# Appendix. Combination frequencies from chemical-potential oscillations

## Model and conventions

Independent electrons of charge $-e$ move in a plane, in a perpendicular field $B>0$ at temperature $T$. Extensive quantities are taken per unit area, and $N$ is the electron density. The free energy is written $\mathcal F$, while $F_a$ denotes an oscillation frequency in the variable $1/B$, measured in tesla. A tilde marks the part of a quantity that arises from the oscillating density of states. The premises are the following.

1. The bands are rigid and spin degenerate, with the Zeeman splitting set to zero. No matrix element connects different bands, so there is no magnetic breakdown. All bands are in equilibrium at one chemical potential $\mu$.
2. Each closed pocket $a$ is parabolic, with mass $m_a>0$ and band edge $E_a$. Its Landau levels are $E_a+s_a\hbar\omega_a(n+\tfrac12)$, where $\omega_a=eB/m_a$, and $s_a=+1$ for electrons and $-1$ for holes.
3. Each level is broadened into a Lorentzian of constant half-width $\Gamma_a$.
4. The distance of $\mu$ from each band edge is large compared with $\hbar\omega_a$, $\Gamma_a$ and $k_BT$, and each ladder of levels is continued to all integers $n$.
5. The remaining bands form a reservoir with a constant, field-independent density of states $\rho_r$.

A pocket has the zero-field density of states $\rho_a=m_a/\pi\hbar^2$. Each of its Landau levels holds $D=eB/\pi\hbar=\rho_a\hbar\omega_a$ states, spin included. The total smooth density of states and the share of pocket $a$ are

$$\rho=\rho_r+\sum_a\rho_a,\qquad w_a=\frac{\rho_a}{\rho}.$$

## Problem 1. One pocket at fixed chemical potential

Find the oscillating parts of the grand potential $\Omega$, of the density $N=-\partial\Omega/\partial\mu$ and of $\partial N/\partial\mu$ for one pocket.

**Solution.** Define the phase $\theta_a(E)=2\pi s_a(E-E_a)/\hbar\omega_a$. The levels lie at odd multiples of $\pi$, and Poisson's summation formula turns the density of states of sharp levels into

$$\rho_a\Big[1+2\sum_{p\ge1}(-1)^p\cos p\theta_a(E)\Big].$$

To obtain $\partial N/\partial\mu$, convolve this with the Lorentzian and with minus the derivative of the Fermi function. Both kernels are even, so each multiplies harmonic $p$ by its cosine transform at $\tau=2\pi p/\hbar\omega_a$:

$$\int_{-\infty}^{\infty}\frac{\Gamma_a}{\pi}\frac{\cos\tau u\,du}{u^2+\Gamma_a^2}=e^{-\Gamma_a\tau},\qquad \int_{-\infty}^{\infty}\frac{\cos\tau u\,du}{4k_BT\cosh^2(u/2k_BT)}=\frac{\pi k_BT\tau}{\sinh\pi k_BT\tau}.$$

Their product is the damping factor

$$R_{a,p}=r_a^{\,p}\,\frac{pX_a}{\sinh pX_a},\qquad r_a=e^{-2\pi\Gamma_a/\hbar\omega_a},\qquad X_a=\frac{2\pi^2k_BT}{\hbar\omega_a}.\tag{1}$$

With $\theta_a=\theta_a(\mu)$, the oscillating part of $\partial N/\partial\mu$ is

$$\tilde\rho_a=2\rho_a\sum_{p\ge1}(-1)^pR_{a,p}\cos p\theta_a.\tag{2}$$

Two integrations over $\mu$, with the integration constants assigned to the smooth parts, give

$$\tilde N_a=\frac{s_aD}{\pi}\sum_{p\ge1}\frac{(-1)^p}{p}R_{a,p}\sin p\theta_a,\qquad \tilde\Omega_a=\frac{D\hbar\omega_a}{2\pi^2}\sum_{p\ge1}\frac{(-1)^p}{p^2}R_{a,p}\cos p\theta_a.\tag{3}$$

The staircase of filled levels has its steps at half-integer multiples of $\hbar\omega_a$ from the edge, so it oscillates with zero mean about the zero-field density. The smooth density $N_0(\mu)$ is therefore independent of $B$, and it has the slope $\rho$.

The totals $\tilde\Omega$, $\tilde N$ and $\tilde\rho$ are sums over pockets. At fixed $\mu$, no term contains the phases of two pockets.

## Problem 2. The Legendre transform

Hold $N$ fixed and define $\mu_0$ by $N_0(\mu_0)=N$. Suppose that $|\tilde\rho(\mu)|\le\eta\rho$ for all $\mu$, with $\eta<1$. Find $\mathcal F=\Omega+\mu N$ to second order in the oscillations, and bound the error.

**Solution.** Put $\mu=\mu_0+\delta$. Since $\rho$ is constant, the smooth grand potential is

$$\Omega_0(\mu_0+\delta)=\Omega_0(\mu_0)-N\delta-\tfrac12\rho\delta^2.$$

The term linear in $\delta$ cancels against the one in $\mu N$. With $\mathcal F_0=\Omega_0(\mu_0)+\mu_0N$,

$$\Omega+\mu N=\mathcal F_0+\Phi(\delta),\qquad \Phi(\delta)=-\tfrac12\rho\delta^2+\tilde\Omega(\mu_0+\delta).\tag{4}$$

The condition that the density equal $N$ is $\Phi'(\delta)=0$, or

$$\rho\,\delta=-\tilde N(\mu_0+\delta).\tag{5}$$

Because $\Phi''=-(\rho+\tilde\rho)\le-(1-\eta)\rho$, this equation has one solution, and $\tilde{\mathcal F}=\mathcal F-\mathcal F_0$ is the maximum of $\Phi$. Taylor's theorem gives, for some $\xi$ between $\mu_0$ and $\mu_0+\delta$,

$$\Phi(\delta)=\tilde\Omega(\mu_0)-\tilde N(\mu_0)\,\delta-\tfrac12\big[\rho+\tilde\rho(\xi)\big]\delta^2.$$

Thus $\Phi$ lies between the two parabolas in which the bracket is replaced by $\kappa=(1\pm\eta)\rho$. The maximum of $-\tilde N\delta-\kappa\delta^2/2$ is $\tilde N^2/2\kappa$, and so

$$\frac{\tilde N(\mu_0)^2}{2\rho(1+\eta)}\le\tilde{\mathcal F}-\tilde\Omega(\mu_0)\le\frac{\tilde N(\mu_0)^2}{2\rho(1-\eta)}.\tag{6}$$

By Eq. (2) one may take $\eta=2\sum_aw_a\sum_pR_{a,p}$. Orders will be counted in powers of the factors $r_a$ at fixed $X_a$, so that $R_{a,p}$ is of order $p$. Both $\tilde N$ and $\eta$ then begin at first order, and

$$\delta=-\frac{\tilde N(\mu_0)}{\rho}+O(r^2),\qquad \boxed{\tilde{\mathcal F}=\tilde\Omega(\mu_0)+\frac{\tilde N(\mu_0)^2}{2\rho}+O(r^3)}\tag{7}$$

The added term is non-negative. By Eq. (6), the error in $\tilde{\mathcal F}$ is at most $\eta/(1-\eta)$ times this term.

## Problem 3. The spectrum at fixed density

Resolve Eq. (7) into its frequencies through second order.

**Solution.** The phases at $\mu_0$ are

$$\varphi_a=\theta_a(\mu_0)=\frac{2\pi F_a}{B},\qquad F_a=\frac{m_a|\mu_0-E_a|}{e\hbar}.$$

Write $R_a=R_{a,1}$ and introduce the energy density

$$U=\frac{D^2}{2\pi^2\rho},$$

in terms of which the prefactor of $\tilde\Omega_a$ in Eq. (3) is $U/w_a$. To second order, $\tilde\Omega$ needs the harmonics $p=1,2$, while the square of $\tilde N$ needs $p=1$. Hence

$$\delta=\frac{D}{\pi\rho}\sum_as_aR_a\sin\varphi_a+O(r^2),\qquad \frac{\tilde N^2}{2\rho}=U\Big(\sum_as_aR_a\sin\varphi_a\Big)^2+O(r^3).\tag{8}$$

Expand the square with $2\sin\varphi_a\sin\varphi_b=\cos(\varphi_a-\varphi_b)-\cos(\varphi_a+\varphi_b)$ and add $\tilde\Omega(\mu_0)$:

$$\begin{aligned}\frac{\tilde{\mathcal F}}{U}={}&\sum_a\Big[-\frac{R_a}{w_a}\cos\varphi_a+\frac{R_{a,2}-2w_aR_a^2}{4w_a}\cos2\varphi_a+\frac{R_a^2}{2}\Big]\\&+\sum_{a<b}s_as_bR_aR_b\big[\cos(\varphi_a-\varphi_b)-\cos(\varphi_a+\varphi_b)\big]+O(r^3).\end{aligned}\tag{9}$$

Four consequences follow.

- The fundamentals have the same amplitudes as at fixed $\mu$, to this order.
- Each pair of pockets produces the frequencies $F_a+F_b$ and $|F_a-F_b|$, with equal and opposite amplitudes of magnitude $UR_aR_b$. They arise without breakdown, because the shift $\delta$ caused by one pocket modulates the phase $\theta_a=\varphi_a+2\pi s_a\delta/\hbar\omega_a$ of the other. Both amplitudes have the opposite sign for an electron–hole pair to that for a pair of like pockets.
- In each second harmonic, $R_{a,2}$ is replaced by $R_{a,2}-2w_aR_a^2$.
- As $\rho_r\to\infty$, $U$ and $w_a$ tend to zero while $U/w_a$ stays fixed, and the result at fixed $\mu$ is recovered.

For $X_a,X_b\gg1$, Eq. (1) gives $R_aR_b\simeq4r_ar_bX_aX_b\,e^{-(X_a+X_b)}$. Since $X_a\propto m_a$, the thermal exponent contains $m_a+m_b$ for the difference frequency as well as for the sum.

## Problem 4. The magnetization

Find the amplitudes of these frequencies in $M=-(\partial\mathcal F/\partial B)_{N,T}$. Evaluate the combination lines for a semiconductor channel with two occupied subbands.

**Solution.** The frequencies do not depend on $B$, because $\mu_0$ does not. A term $C(B)\cos(2\pi f/B)$ of the free energy contributes

$$-\frac{2\pi f}{B^2}\,C\sin\frac{2\pi f}{B}-\frac{dC}{dB}\cos\frac{2\pi f}{B}\tag{10}$$

to $M$. The two parts are in quadrature. Let $M_s$ be the sum of the sine terms, which come from differentiating the phases. With the field-independent constant $K=2\pi U/B^2=e^2/\pi^3\hbar^2\rho$, Eq. (9) gives

$$\begin{aligned}\frac{M_s}{K}={}&\sum_a\frac{F_a}{w_a}\Big[R_a\sin\varphi_a-\tfrac12\big(R_{a,2}-2w_aR_a^2\big)\sin2\varphi_a\Big]\\&+\sum_{a<b}s_as_bR_aR_b\big[(F_a+F_b)\sin(\varphi_a+\varphi_b)-(F_a-F_b)\sin(\varphi_a-\varphi_b)\big].\end{aligned}\tag{11}$$

Relative to the fundamental of pocket $a$, the combination lines in $M_s$ have the magnitudes

$$Q_\pm=w_aR_b\,\frac{|F_a\pm F_b|}{F_a}.\tag{12}$$

For the model channel, assume two electron subbands with a common mass of 0.2 electron masses, a common half-width of 0.5 meV, and frequencies $F_a$ = 80 T and $F_b$ = 30 T. There is no reservoir, so $w_a=w_b=1/2$. At $B$ = 3 T and $T$ = 1 K, Eq. (1) gives $R_a=R_b$ = 0.140, and $\eta$ = 0.314 satisfies the premise of Problem 2. At lowest order the model has a line at 110 T with $Q_+$ = 0.0964, and a line at 50 T with $Q_-$ = 0.0438.

## Problem 5. Open sheets as a reservoir

Two open Fermi sheets, labelled $\sigma=\pm1$, have the dispersion

$$E_\sigma=\hbar v(\sigma k_x-k_F)-2t\cos k_yd,\qquad |k_y|\le\pi/d.$$

Here $v$ is the velocity along a set of chains, $d$ their spacing and $t$ the hopping energy between them. The linear dependence is continued to all $k_x$, and the field enters by the Peierls substitution. Show that these sheets satisfy premise 5, and find $\rho_r$.

**Solution.** In the gauge $\mathbf A=(0,Bx,0)$ the wave number $k_y$ is conserved, and

$$H_\sigma=-i\sigma\hbar v\,\partial_x-\hbar vk_F-2t\cos\big[d(k_y+eBx/\hbar)\big].$$

Apply this operator to

$$\psi=\exp\Big(ik_xx+i\sigma\frac{2t}{eBvd}\sin\big[d(k_y+eBx/\hbar)\big]\Big).$$

The derivative of the second term in the exponent cancels the cosine in $H_\sigma$, leaving

$$H_\sigma\psi=\hbar v(\sigma k_x-k_F)\,\psi.$$

The eigenvalue is independent of $B$. The extra phase is periodic in $x$ and leaves the spacing of the allowed $k_x$ unchanged. Counting two spins and two sheets,

$$\rho_r=4\int_{-\pi/d}^{\pi/d}\frac{dk_y}{(2\pi)^2\hbar v}=\frac{2}{\pi\hbar vd}.\tag{13}$$

At $B=0$ the cosine averages to zero over $k_y$, so the number of filled states at given $\mu$ is the same with and without the field. Convolution with the kernels of Problem 1 leaves a constant unchanged. The sheets therefore add to $\rho$ and contribute nothing to $\tilde\Omega$ or $\tilde N$.

## Problem 6. One pocket and the open sheets

Apply Eq. (11) to a single electron pocket that shares its chemical potential with the sheets of Problem 5. Find the condition under which the second harmonic of $M_s$ vanishes.

**Solution.** Drop the pocket index, except on $\rho_a$, and write $R_p$ for the damping factors. The share of the pocket is

$$w=\frac{\rho_a}{\rho_a+\rho_r}=\Big(1+\frac{2\hbar}{mvd}\Big)^{-1}.\tag{14}$$

There is no pair of distinct pockets, so no new frequency appears. The sum and difference terms reduce to the contributions of the pocket with itself, at $2F$ and at zero frequency. Define amplitudes $A_n$ by

$$M_s=M_0\sum_{n\ge1}\frac{(-1)^{n+1}}{n}A_n\sin n\varphi,\qquad M_0=\frac{KF}{w}=\frac{e^2F}{\pi^2m}.\tag{15}$$

At fixed $\mu$, Eqs. (3) and (10) give $A_n=R_n$. At fixed $N$, Eq. (11) gives $A_1=R_1$ and $A_2=R_2-2wR_1^2$. The broadening cancels from the ratio

$$\frac{R_2}{R_1^2}=\frac{2X}{\sinh2X}\,\frac{\sinh^2X}{X^2}=\frac{\tanh X}{X},$$

so that, to second order,

$$\boxed{A_2=R_1^2\Big(\frac{\tanh X}{X}-2w\Big)}\tag{16}$$

The derivative of $\tanh X/X$ has the sign of $2X-\sinh2X$, which is negative for $X>0$. The function thus falls monotonically from 1 to 0, and two cases arise.

For $w\ge1/2$, $A_2$ is negative at every $T>0$, opposite in sign to its value at fixed $\mu$. For $w<1/2$, that is for $\rho_r>\rho_a$, $A_2$ is positive at low temperature and changes sign once, at

$$T_*=\frac{\hbar eB}{2\pi^2k_Bm}\,X_*,\qquad \frac{\tanh X_*}{X_*}=2w.\tag{17}$$

To this order $T_*$ is proportional to $B$ and independent of $\Gamma$ and $F$. Its position determines the density of states of the sheets through $\rho_r/\rho_a=2X_*/\tanh X_*-1$.

## Problem 7. The same system to all orders

Express $A_n$ as an integral without expanding in $r$, and find the order of the first correction to Eq. (16).

**Solution.** The actual phase $\theta$ differs from $\varphi$ by $2\pi\delta/\hbar\omega$. With Eq. (3), the constraint (5) becomes

$$\varphi=g(\theta)\equiv\theta+2w\sum_{p\ge1}\frac{(-1)^p}{p}R_p\sin p\theta.\tag{18}$$

The function $g$ is odd and has $g(\pi)=\pi$. It increases monotonically, because $g'=1+\tilde\rho/\rho\ge1-\eta$.

Since $\Phi$ is stationary in $\delta$, Eqs. (4) and (5) give $\partial\tilde{\mathcal F}/\partial\mu_0=-\tilde N(\mu)=\rho\delta$ at fixed $B$. In terms of the phases this reads $\partial\tilde{\mathcal F}/\partial\varphi=U(\theta-\varphi)/2w^2$, and therefore

$$M_s=\frac{2\pi F}{B^2}\frac{\partial\tilde{\mathcal F}}{\partial\varphi}=M_0\,\frac{\theta-\varphi}{2w}.$$

The difference $\theta-\varphi$ is odd and periodic in $\varphi$, and vanishes at $0$ and $\pi$. One integration by parts gives its sine coefficients:

$$\frac2\pi\int_0^\pi(\theta-\varphi)\sin n\varphi\,d\varphi=\frac{2}{n\pi}\int_0^\pi\cos n\varphi\,\Big(\frac{d\theta}{d\varphi}-1\Big)d\varphi=\frac{2}{n\pi}\int_0^\pi\cos[ng(\theta)]\,d\theta.$$

Comparison with Eq. (15) yields

$$A_n=\frac{(-1)^{n+1}}{\pi w}\int_0^\pi\cos[ng(\theta)]\,d\theta.\tag{19}$$

The integral is half of that over a full period. The formal replacements $r\to-r$ and $\theta\to\theta+\pi$ together increase $g$ by $\pi$, so $A_n(-r)=(-1)^nA_n(r)$. Hence $A_2$ is even in $r$, and the first correction to Eq. (16) is of order $r^4$.

## Problem 8. A model channel with a pocket and open sheets

Take an isolated two-dimensional metallic channel at fixed $N$. Assume a pocket with $m/m_e$ = 1, where $m_e$ is the electron mass, $F$ = 600 T and $\Gamma$ = 0.3 meV. Assume sheets with $v$ = 10⁵ m/s and $d$ = 0.8 nm. At $B$ = 15 T, find the second harmonic as a function of temperature, the temperature of its zero, and what remains of it in the full magnetization there.

**Solution.** The cyclotron energy is $\hbar\omega$ = 1.74 meV, which gives $r$ = 0.338. The chemical potential lies $F/B$ = 40 level spacings above the band edge. Equations (13) and (14) give $\rho_r/\rho_a$ = 2.89 and $w$ = 0.257, which is below $1/2$. Since $R_p\le r^p$, the value $\eta=2wr/(1-r)$ = 0.262 serves at all temperatures, and the premise of Problem 2 holds.

The table compares the second harmonic at fixed $\mu$ with that at fixed $N$. In its last column the series in Eq. (18) is summed through $p=10$.

| $T$ (K) | $X$ | $R_1$ | $A_2=R_2$, fixed $\mu$ | $A_2$, fixed $N$, Eq. (16) | $A_2$, fixed $N$, Eq. (19) |
|---|---|---|---|---|---|
| 0.5 | 0.490 | 0.325 | 0.0977 | 0.0436 | 0.0444 |
| 1.5 | 1.47 | 0.241 | 0.0356 | 0.00573 | 0.00568 |
| 2.5 | 2.45 | 0.144 | 0.00834 | −0.00231 | −0.00232 |
| 3.5 | 3.43 | 0.0752 | 0.00165 | −0.00126 | −0.00126 |

The last two columns agree within 3 percent in every row. At fixed $\mu$ the amplitude stays positive, whereas at fixed $N$ it changes sign between the second and third rows. Equation (17) gives $X_*$ = 1.85 and $T_*$ = 1.89 K, and the integral (19) changes sign within 1 percent of this temperature. By Eq. (8), the chemical potential oscillates there with the first-order amplitude $w\hbar\omega R_1/\pi$ = 0.0285 meV.

By Eq. (16), holding $N$ fixed instead of $\mu$ lowers the ratio $A_2/R_1^2$ from $\tanh X/X$ by the constant $2w$. The figure shows this ratio against temperature for the model channel, with $B$ = 15 T, $w$ = 0.257 and $r$ = 0.338. The curve at fixed $\mu$ stays positive, while the lowered curve crosses zero at $T_*$ = 1.89 K and is closely followed by the all-orders result (19).

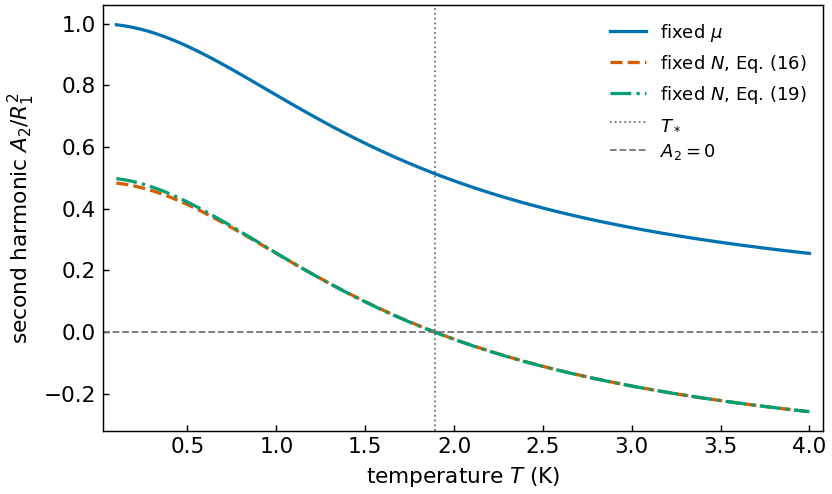

At $T_*$ the cosine term of Eq. (10) remains. The coefficient of $\cos2\varphi$ in the free energy is $C=UA_2/4w$. Because the bracket in Eq. (16) vanishes at $T_*$ and $X\propto1/B$,

$$\frac{dC}{dB}=\frac{UR_1^2}{4w}\,\frac{d}{dB}\frac{\tanh X}{X}=\frac{UR_2}{4wB}\Big(1-\frac{2X_*}{\sinh2X_*}\Big).$$

The sine amplitude of the second harmonic at fixed $\mu$ has the magnitude $(4\pi F/B^2)\,UR_2/4w$. The ratio of the remainder to this amplitude is

$$\frac{B}{4\pi F}\Big(1-\frac{2X_*}{\sinh2X_*}\Big),$$

which equals 0.00163 for the model. To second order, the oscillation of the chemical potential thus reduces the $2F$ line of the magnetization at $T_*$ to this fraction of its sine amplitude at fixed $\mu$, and leaves the fundamental unchanged.